Dear colleague,

The first derivation below, of the oxygen pressure that a germanium nanocrystal in silica can withstand, is \emph{wrong}. It lets the letter $R$ stand for both the gas constant and the particle radius, and it ends with the false claim that the crystal has the oxidation limit of bulk germanium. I set it out step by step so that you can locate the fault. I then derive the correct limit and work out the difference for your anneal, a crystal of radius $3$~nm held at $600\,^{\circ}$C in N$_2$ with a trace of O$_2$.

\paragraph{The model.}
Both derivations start from the same premises. The crystal is what remains of a silicon-germanium alloy whose silicon has all gone into the oxide, so that no elemental silicon competes for oxygen. I treat it as a sphere of pure, incompressible germanium with volume $V$ per atom, and I take its number of atoms as a continuous variable. Its interface with the silica has a free energy $g>0$ per unit area, independent of orientation, radius, oxygen pressure and oxide composition. The silica follows any change of volume without storing elastic energy. The temperature $T$ and the total pressure are fixed, nitrogen is an inert diluent, and the model contains one reaction,
\begin{equation}
\mathrm{Ge}\,(\text{particle})+\mathrm{O_2}\,(\text{gas})\rightleftharpoons\mathrm{GeO_2}\,(\text{dissolved in silica}).
\label{eq:reaction}
\end{equation}
Oxygen is an ideal gas of partial pressure $p\equiv p_{\mathrm{O_2}}$, and the oxygen at the interface is in equilibrium with that gas. The dissolved GeO$_2$ has activity $a\le 1$, with $a=1$ for pure GeO$_2$. The gas and the silica are reservoirs, so $p$ and $a$ stay constant while the particle reacts.

Chemical potentials $\mu$ are per mole. A superscript circle marks the standard state, which is the pure bulk phase for Ge and GeO$_2$ and the gas at pressure $p_0$ for O$_2$. The Gibbs energy of formation of GeO$_2$ at the temperature $T$ is
\begin{equation}
\Delta G_f=\mu^{\circ}_{\mathrm{GeO_2}}-\mu^{\circ}_{\mathrm{Ge}}-\mu^{\circ}_{\mathrm{O_2}}<0 .
\label{eq:formation}
\end{equation}
I write $k$ for the Boltzmann constant, $N_A$ for the Avogadro constant and $V_m=N_AV$ for the molar volume. I call the crystal \emph{stable against oxidation} when oxidising an infinitesimal part of it raises the Gibbs energy of particle, gas and silica together. The pressure at which this change vanishes is the oxygen-pressure limit.

For the anneal I take $T=873.15$~K, a standard pressure $p_0=10^{5}$~Pa, a total pressure equal to $p_0$, and an O$_2$ mole fraction of $10^{-6}$. Four further quantities are assumed parameters of the model: $g=1$~J/m$^2$, $V=0.02$~nm$^3$, $\Delta G_f=-400$~kJ/mol and $a=0.01$. They give $V_m=1.20 \times 10^{-5}$~m$^3$/mol. Every limit and every energy computed below rests on these assumptions and is a result for the model, not a measured property of germanium in silica.

\paragraph{The wrong attempt.}
Equations \eqref{eq:w1} to \eqref{eq:w6} make up the faulty argument, and its result is not to be used. A sphere of radius $R$ carries the Laplace pressure $2g/R$, which raises the chemical potential of an incompressible solid by $V_m$ times that pressure:
\begin{equation}
\mu_{\mathrm{Ge}}=\mu^{\circ}_{\mathrm{Ge}}+\frac{2gV_m}{R}.
\tag{W1}\label{eq:w1}
\end{equation}
With the gas constant $R$, the chemical potentials of the ideal gas and of the dissolved oxide are
\begin{equation}
\mu_{\mathrm{O_2}}=\mu^{\circ}_{\mathrm{O_2}}+RT\ln\frac{p}{p_0},\qquad
\mu_{\mathrm{GeO_2}}=\mu^{\circ}_{\mathrm{GeO_2}}+RT\ln a .
\tag{W2}\label{eq:w2}
\end{equation}
The Gibbs energy of reaction \eqref{eq:reaction} is the chemical potential of the product minus those of the reactants,
\begin{equation}
\Delta G=\Delta G_f+RT\ln\frac{a\,p_0}{p}-\frac{2gV_m}{R}.
\tag{W3}\label{eq:w3}
\end{equation}
The crystal is stable for $\Delta G>0$. Setting $\Delta G=0$ and dividing by $RT$ gives the limit, which I call $p_w$ in this attempt:
\begin{equation}
\ln\frac{p_w}{a\,p_0}=\frac{\Delta G_f}{RT}-\frac{1}{RT}\,\frac{2gV_m}{R}.
\tag{W4}\label{eq:w4}
\end{equation}
Collecting the factors in the last term turns this into
\begin{equation}
\ln\frac{p_w}{a\,p_0}=\frac{\Delta G_f}{RT}-\frac{2gV_m}{R^2T}\qquad\text{(wrong)},
\tag{W5}\label{eq:w5}
\end{equation}
and exponentiating gives
\begin{equation}
p_w=a\,p_0\exp\!\left(\frac{\Delta G_f}{RT}\right)e^{-x_w},\qquad
x_w=\frac{2gV_m}{R^2T}\qquad\text{(wrong)}.
\tag{W6}\label{eq:w6}
\end{equation}
The attempt now reads each $R$ as the gas constant, $8.314$~J/(mol\,K), and inserts the SI numbers without their units. The first exponent comes out as $-55.1$, and the second as $x_w=3.99 \times 10^{-10}$. The size factor $e^{-x_w}$ then falls short of one by $3.99 \times 10^{-10}$, and the limit is $p_w=1.18 \times 10^{-21}$~Pa. The wrong conclusion is that the interface has no effect on the printed digits, so that a crystal of radius $3$~nm is stable up to the same oxygen pressure as a flat germanium surface.

\paragraph{The symptom.}
You can see the fault in the list of numbers that were inserted: the radius of your crystal is not among them. The attempt returns the same $p_w$ for a particle of any size, although its first line makes the chemical potential depend on size. From here on I write $R_p$ for the particle radius and $R_g=N_Ak$ for the gas constant.

A limit independent of size contradicts the premise $g>0$. Suppose that two crystals, of radii $R_1<R_2$, were both in equilibrium with the same gas and the same oxide at $p=p_w$. We could then oxidise $\delta N$ atoms of the smaller one and reduce $\delta N$ units of GeO$_2$ onto the larger one, each step at no cost to first order in $\delta N$. The gas, the oxide and the total amount of elemental germanium would be as before. The area of a sphere changes by $2/R_p$ times its change of volume, however, so the interface energy would have changed by
\begin{equation}
\delta G=2gV\left(\frac{1}{R_2}-\frac{1}{R_1}\right)\delta N<0 .
\label{eq:transfer}
\end{equation}
For $R_1=3$~nm and $R_2=10$~nm this is $-58.3$~meV per atom. Two steps that each cost nothing cannot add up to a decrease, so the two crystals cannot share one limit.

The units confirm the fault. The product $gV_m$ has the unit J\,m/mol, and $R_g^2T$ has the unit J$^2$/(mol$^2$\,K). Their quotient $x_w$ therefore carries the unit m\,mol\,K/J, whereas the argument of an exponential must be a pure number. As a result the predicted pressure depends on the units in which you do the arithmetic. The table evaluates \eqref{eq:w6} three times for the same physical input, keeping the mole and the kelvin and changing the units of length and energy.

\begin{center}
\begin{tabular}{lcc}
\hline
Units of length and energy & Number obtained for $x_w$ & $\log_{10}(p_w/p_0)$ \\
\hline
m and J & $3.99 \times 10^{-10}$ & $-25.93$ \\
nm and J & $0.399$ & $-26.10$ \\
nm and kJ & $399$ & $-199.24$ \\
\hline
\end{tabular}
\end{center}

The ratio $p_w/p_0$ is a pure number and would have to agree in all three rows. The first exponent, $\Delta G_f/(R_gT)$, is $-55.1$ in each of them, so the disagreement lies entirely in the interface term.

Reading each $R$ in \eqref{eq:w5} as the radius is no remedy. The first term then becomes $\Delta G_f/(R_pT)$, with the unit J/(mol\,m\,K), and both terms tend to zero as $R_p\to\infty$. A flat surface would have the limit $a\,p_0$ whatever the value of $\Delta G_f$. Equation \eqref{eq:w3} without its interface term gives instead a limit that is smaller by the factor $\exp[\Delta G_f/(R_gT)]=1.18 \times 10^{-24}$. Neither reading of the single letter makes \eqref{eq:w5} correct.

\paragraph{The faulty line.}
The faulty line is \eqref{eq:w5}. Equations \eqref{eq:w1} to \eqref{eq:w4} are true provided that each $R$ keeps the meaning with which it entered: the radius in the Laplace term, and the gas constant wherever it multiplies $T$. The last term of \eqref{eq:w4} contains one of each, and writing their product as $R^2$ declares a length equal to a molar entropy. With separate symbols that term is minus the pure number
\begin{equation}
x=\frac{2gV_m}{R_pR_gT}=\frac{2gV}{R_p\,kT}.
\label{eq:x}
\end{equation}
In the second form $N_A$ has cancelled between $V_m$ and $R_g$. The gas constant has become $k$, and the radius remains in the denominator.

Comparison with \eqref{eq:w6}, read with the gas constant throughout, gives
\begin{equation}
x_w=x\,\frac{R_p}{R_g}.
\label{eq:relation}
\end{equation}
The slip thus replaces the radius by the numerical value of the gas constant, taken in whichever unit of length is in use. The three rows of the table are the values of \eqref{eq:x} at radii of $8.31$~m, $8.31$~nm and $0.00831$~nm. The SI calculation found no size effect because it described a sphere of radius $8.31$~m.

\paragraph{The mended derivation.}
I now count the Gibbs energy of the whole particle, which yields the interface term without an appeal to the Laplace pressure. A particle of $N$ atoms has
\begin{equation}
N=\frac{4\pi R_p^3}{3V},\qquad \frac{dR_p}{dN}=\frac{V}{4\pi R_p^2}.
\label{eq:count}
\end{equation}
Let $\Phi$ be the Gibbs energy of particle and reservoirs, measured from the state in which all $N$ atoms are dissolved as GeO$_2$. Building the particle from that state removes $N$ units of GeO$_2$ from the silica, returns $N$ molecules of O$_2$ to the gas, makes $N$ atoms of bulk germanium and creates the interface. Hence
\begin{equation}
\Phi=\frac{N}{N_A}\left(\mu^{\circ}_{\mathrm{Ge}}+\mu_{\mathrm{O_2}}-\mu_{\mathrm{GeO_2}}\right)+4\pi gR_p^2 .
\label{eq:phi0}
\end{equation}
The bulk value $\mu^{\circ}_{\mathrm{Ge}}$ appears here because the interface energy is counted separately in the last term. The reservoirs have $\mu_{\mathrm{O_2}}=\mu^{\circ}_{\mathrm{O_2}}+R_gT\ln(p/p_0)$ and $\mu_{\mathrm{GeO_2}}=\mu^{\circ}_{\mathrm{GeO_2}}+R_gT\ln a$. With \eqref{eq:formation}, the bracket becomes
\begin{equation}
-\Delta G_f+R_gT\ln\frac{p}{a\,p_0}=R_gT\ln\frac{p}{p_\infty},\qquad
p_\infty=a\,p_0\exp\!\left(\frac{\Delta G_f}{R_gT}\right).
\label{eq:pinf}
\end{equation}
The bracket vanishes at $p=p_\infty$, which is therefore the limit for a flat interface. Using $R_g/N_A=k$, we obtain
\begin{equation}
\Phi=NkT\ln\frac{p}{p_\infty}+4\pi gR_p^2 .
\label{eq:phi}
\end{equation}
By \eqref{eq:count}, the derivative of the interface energy with respect to $N$ is $8\pi gR_p\cdot V/(4\pi R_p^2)=2gV/R_p$, so that
\begin{equation}
D\equiv\frac{d\Phi}{dN}=kT\ln\frac{p}{p_\infty}+\frac{2gV}{R_p}.
\label{eq:drive}
\end{equation}
Oxidation lowers $N$, and $D$ is thus the Gibbs energy released per atom oxidised. The crystal is stable against oxidation when $D<0$. Solving this inequality for $p$ gives the result
\begin{equation}
\frac{p_{\mathrm{O_2}}}{p_0}<\frac{p_{\mathrm{lim}}}{p_0}
=a\,\exp\!\left(\frac{\Delta G_f}{R_gT}\right)\exp\!\left(-\frac{2gV}{R_p\,kT}\right).
\label{eq:limit}
\end{equation}
It holds for an incompressible sphere with constant $g$, in a matrix that stores no elastic energy, reacting by \eqref{eq:reaction} with reservoirs of fixed $p$, $a$ and $T$. The first exponent divides a molar energy by $R_gT$, and the second divides an energy per atom by $kT$, so both are pure numbers.

The size dependence is set by one length,
\begin{equation}
\ell=\frac{2gV}{kT},\qquad p_{\mathrm{lim}}=p_\infty\,e^{-\ell/R_p},\qquad D=kT\ln\frac{p}{p_{\mathrm{lim}}}.
\label{eq:ell}
\end{equation}
The limit rises with the radius and tends to $p_\infty$ as $R_p\to\infty$. A smaller crystal oxidises at a lower pressure because its oxidation removes more interface per atom. The difference between the values of $D$ for two radii reproduces \eqref{eq:transfer}, so the contradiction met in the wrong attempt is gone.

You can also read \eqref{eq:limit} as a condition on the radius at a given pressure. For $p\ge p_\infty$, equation \eqref{eq:drive} gives $D>0$ at every finite radius, and no crystal is stable. For $p<p_\infty$, $D$ vanishes at a critical radius $R_*$, in terms of which \eqref{eq:phi} takes a compact form:
\begin{equation}
R_*=\frac{\ell}{\ln(p_\infty/p)},\qquad
\Phi=4\pi gR_p^2\left(1-\frac{2R_p}{3R_*}\right).
\label{eq:critical}
\end{equation}
The second derivative of $\Phi$ with respect to $R_p$ is $-8\pi g$ at $R_*$, so this equilibrium is a maximum. A crystal with $R_p<R_*$ lowers $\Phi$ by shrinking, and since its limit falls as it shrinks, oxidation stays downhill until the crystal is gone. A crystal with $R_p>R_*$ satisfies \eqref{eq:limit} and lowers $\Phi$ by growing at the expense of the dissolved oxide.

Stability in the sense of \eqref{eq:limit} concerns the first atoms removed. Oxidising the whole crystal raises the Gibbs energy when $\Phi<0$, which by \eqref{eq:critical} requires $R_p>3R_*/2$, or
\begin{equation}
p<p_\infty\exp\!\left(-\frac{3\ell}{2R_p}\right).
\label{eq:whole}
\end{equation}
Between this pressure and $p_{\mathrm{lim}}$ the fully oxidised state lies lower than the crystal, but the maximum of $\Phi$ separates the two.

\paragraph{The size of the error.}
For the assumed parameters at $600\,^{\circ}$C, the thermal energy is $kT=75.2$~meV, the length in \eqref{eq:ell} is $\ell=3.32$~nm, and the flat-interface limit is $p_\infty=1.18 \times 10^{-21}$~Pa. At $R_p=3$~nm the interface adds $2gV/R_p=83.2$~meV per atom. The correct exponent is $x=1.11$, where the SI evaluation of the wrong formula gave $3.99 \times 10^{-10}$. The size factor is $e^{-x}=0.331$, and the correct limit is
\begin{equation}
p_{\mathrm{lim}}=3.90 \times 10^{-22}\ \mathrm{Pa},
\label{eq:value}
\end{equation}
against the wrong value $p_w=1.18 \times 10^{-21}$~Pa. The stricter condition \eqref{eq:whole} gives $2.24 \times 10^{-22}$~Pa.

With $x_w$ standing for the number obtained in SI units, the wrong limit is too high by the factor
\begin{equation}
\frac{p_w}{p_{\mathrm{lim}}}=e^{\,x-x_w}=3.02.
\label{eq:error}
\end{equation}
Both $\Delta G_f$ and $a$ have cancelled from this ratio. Among the assumed parameters it depends on the product $gV$, and doubling that product squares the factor, to $9.13$. The error also grows as the crystal gets smaller, as the following values at the same temperature show.

\begin{center}
\begin{tabular}{cccc}
\hline
$R_p$ (nm) & $x=\ell/R_p$ & $p_{\mathrm{lim}}$ (Pa) & $p_w/p_{\mathrm{lim}}$ \\
\hline
$2$ & $1.66$ & $2.24 \times 10^{-22}$ & $5.25$ \\
$3$ & $1.11$ & $3.90 \times 10^{-22}$ & $3.02$ \\
$5$ & $0.664$ & $6.07 \times 10^{-22}$ & $1.94$ \\
$10$ & $0.332$ & $8.45 \times 10^{-22}$ & $1.39$ \\
$30$ & $0.111$ & $1.05 \times 10^{-21}$ & $1.12$ \\
\hline
\end{tabular}
\end{center}

The two formulas give opposite verdicts in the window $p_{\mathrm{lim}}<p<p_w$, where the wrong one declares stable a crystal that can lower the Gibbs energy by oxidising. For your radius the pressure $p=p_\infty/2$ lies in this window. There the wrong attempt gives $D=kT\ln(p/p_w)=-52.2$~meV and predicts survival, whereas \eqref{eq:drive} gives $D=+31.1$~meV and predicts oxidation. The critical radius at that pressure is $R_*=4.79$~nm, larger than the radius of your crystal.

The radius $R_p$ varies along the horizontal axis of the figure, which shows $p_{\mathrm{lim}}$, $p_w$ and the stricter bound \eqref{eq:whole} in units of $p_\infty$, at $600\,^{\circ}$C and with the assumed $g$ and $V$. The wrong limit is flat, while the correct one falls away from it as the crystal gets smaller, so the window of opposite verdicts between them widens. The line $p=p_\infty/2$ crosses the correct limit at $R_*=4.79$~nm, and your crystal, to the left of that crossing, lies inside the window at this pressure.

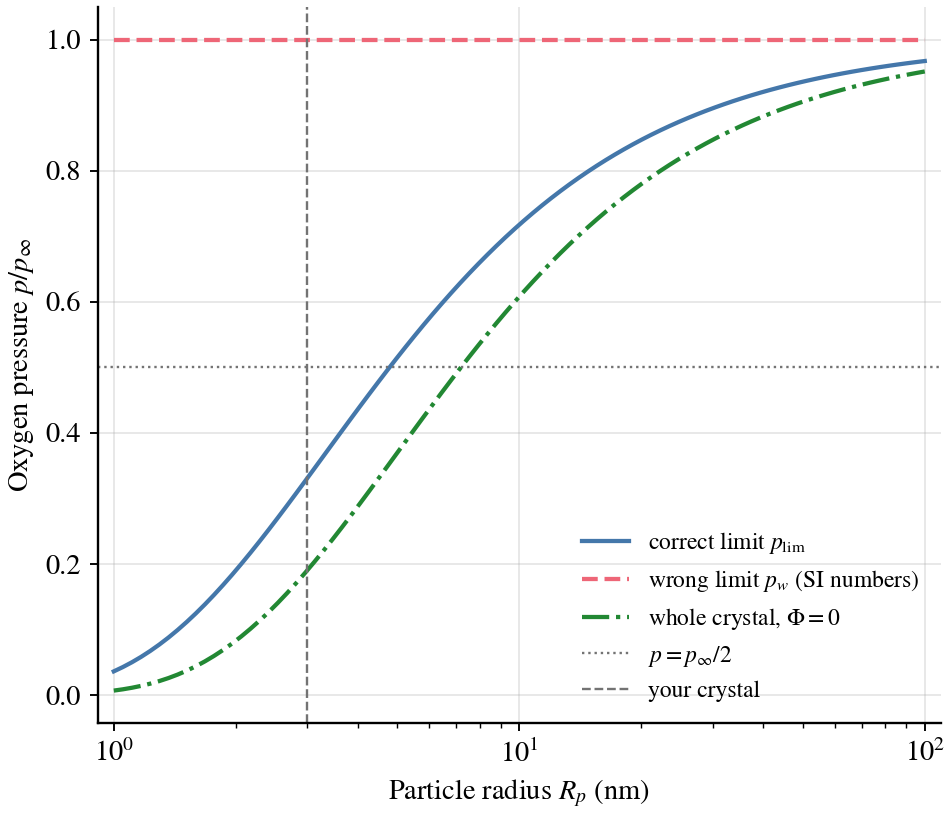

Your trace of oxygen lies above this window. Its partial pressure is $0.100$~Pa, which is $2.6 \times 10^{20}$ times the correct limit. Even with the activity raised to its largest value, $a=1$, the pressure would exceed the limit by a factor of $2.6 \times 10^{18}$. Both formulas therefore predict that the model crystal is unstable against oxidation in this anneal. The correct energy release is $D=3.54$~eV per atom and the wrong one is $3.45$~eV, too low by $2.4$ per cent. Finding that the crystal oxidises in this gas would not tell you which formula is right.

A determination of the limit at a single radius would not separate them either, unless $\Delta G_f$ and $a$ were known independently. By \eqref{eq:limit}, dropping the interface term has the same effect as raising $\Delta G_f$ by $2gV_m/R_p=8.03$~kJ/mol, which is $2.0$ per cent of its assumed magnitude. A comparison of two radii at the same temperature and activity removes both quantities:
\begin{equation}
\ln\frac{p_{\mathrm{lim}}(R_2)}{p_{\mathrm{lim}}(R_1)}=\frac{2gV}{kT}\left(\frac{1}{R_1}-\frac{1}{R_2}\right).
\label{eq:two}
\end{equation}
For $R_1=3$~nm and $R_2=10$~nm the wrong formula makes the ratio of the two limits equal to one, and the correct formula makes it $2.17$. At any oxygen pressure between those two limits, the smaller crystal of the model oxidises while the larger one is stable.